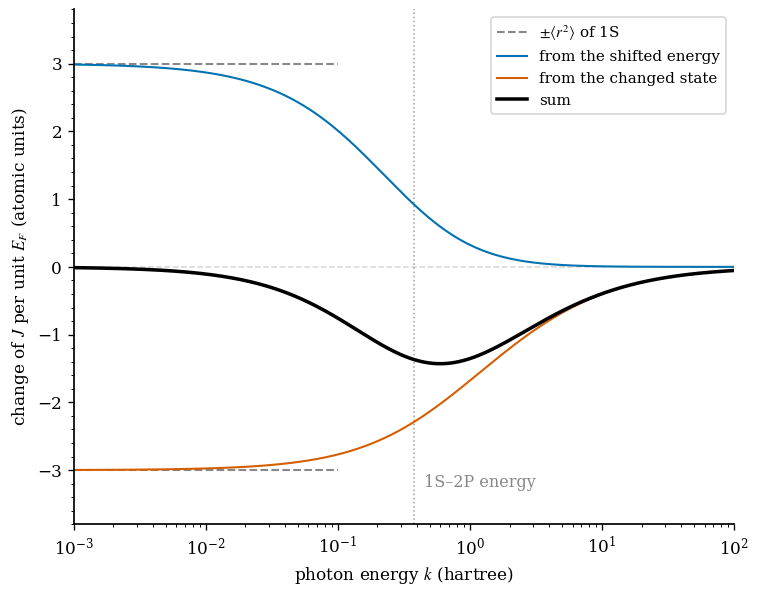

A magnetic field $B$ squeezes a hydrogen atom and raises its energy by an amount proportional to $B^2\langle r^2\rangle$, apart from the shifts linear in $B$. An electric field $F$ stretches the atom and lowers its energy by $\tfrac12\alpha F^2$, where $\alpha$ is the polarizability. One experiment gives the mean square radius of the electron cloud, the other its softness. The blue curve holds the link between them, and three readings are enough to get $\alpha$.

**What the blue curve adds up**

The figure comes from a nonrelativistic calculation for the hydrogen ground state with an infinitely heavy point nucleus. The electron briefly emits and reabsorbs a photon of energy $k$, and $J$ measures its response in between. The nuclear magnetic moment changes this response in two ways, drawn in blue and orange, per unit of the hyperfine energy $E_F$. The blue part comes only from shifting the energy of the 1S level.

In the intermediate step the electron is in a P state $n$, bound or free, lying $\omega_n$ above 1S. Let $d_n^2$ be the squared matrix element of $\mathbf r$ between 1S and that state. In atomic units the blue curve is then

$$b(k)=\sum_n \frac{d_n^2}{(1+k/\omega_n)^2}.$$

At $k\to0$ the denominators become 1, and the sum over all states is $\langle r^2\rangle$. This is why the blue curve starts at the upper dashed line. The polarizability contains the same $d_n^2$, weighted differently:

$$\alpha=\frac23\sum_n\frac{d_n^2}{\omega_n}=\frac23\,\langle r^2\rangle\,\bar u .$$

Here $\bar u$ is the average of $u=1/\omega_n$, with the $d_n^2$ as weights. The height of the plateau gives $\langle r^2\rangle$; the way the curve leaves it gives $\bar u$.

**Three readings**

1. Read the height of the upper dashed line. This is $\langle r^2\rangle$.
2. Go to $k=10^{-1}$, where that dashed line ends, and drop down to the blue curve. It passes almost exactly through the height of a labelled tick. Allow an error of 0.05.
3. The dotted vertical line marks the lowest excitation energy, 1S–2P. It stands just short of 0.4; the Bohr formula sharpens this to $\tfrac12(1-\tfrac14)=0.375$ hartree.

Divide the second reading by the first. The result should be 0.667: by $k=0.1$ the blue part has lost a third of its initial value.

**A floor for the polarizability**

Suppose that all the strength sat at a single excitation energy. Then $1/(1+0.1\,\bar u)^2=0.667$, which gives $\bar u=2.25$ per hartree. Multiplying by two thirds of your first reading gives $\alpha=4.5$.

The real atom has many excitation energies, but the direction of the resulting error is known. As a function of $u$, the expression $1/(1+0.1u)^2$ is convex, so its average over a spread of $u$ is larger than its value at the average $u$. A spread therefore holds the blue curve up, and the single-energy formula can only underestimate $\bar u$. For this reading, 4.5 is a lower bound.

**A ceiling from the dotted line**

No excitation lies below 0.375 hartree, so $u$ runs only from 0 to $1/0.375=2.667$. At the upper end the expression equals $1/(1.267)^2=0.623$. A convex function lies below the straight line joining its endpoints, so

$$0.667\le 1-\frac{\bar u}{2.667}\,(1-0.623),$$

which gives $\bar u\le2.36$ and $\alpha\le4.7$.

The spread of excitation energies, about which we assumed nothing beyond its lower edge, thus costs only about 0.2 in $\alpha$. The eye costs more. If the blue curve is really 0.05 higher than you read, the floor drops to 4.2; if it is 0.05 lower, the ceiling rises to 5.0. Together,

$$\alpha=4.6\pm0.4\ \text{atomic units}.$$

The exact nonrelativistic value is $\tfrac92$, inside the range.

**Why read at $k=0.1$?**

For very small $k$ the curve falls as $\langle r^2\rangle-3\alpha k$, and no bounds are needed. But at $k=10^{-2}$ the fall is only about 0.13, so a reading error of 0.05 would spoil $\alpha$ by nearly 40%. Further right the fall is easy to read, but the spread of excitation energies matters more. One tenth of a hartree is a good compromise.

**What connects the two experiments**

The conversion factor between magnetic size and electric softness is a typical excitation energy, $1/\bar u$. Our range for $\alpha$ puts it between 0.40 and 0.48 hartree, or about 11 to 13 eV. That is above the dotted line but below the ionization energy of 0.5 hartree, although the sum includes free states of every higher energy. Low excitations dominate because they carry much of the strength $d_n^2$ and count more in an average of $1/\omega_n$.

The black curve would not have given this away. At the left edge the orange part cancels the blue one, and $\langle r^2\rangle$ drops out of the total. The link between the two experiments becomes visible only when the sum is taken apart.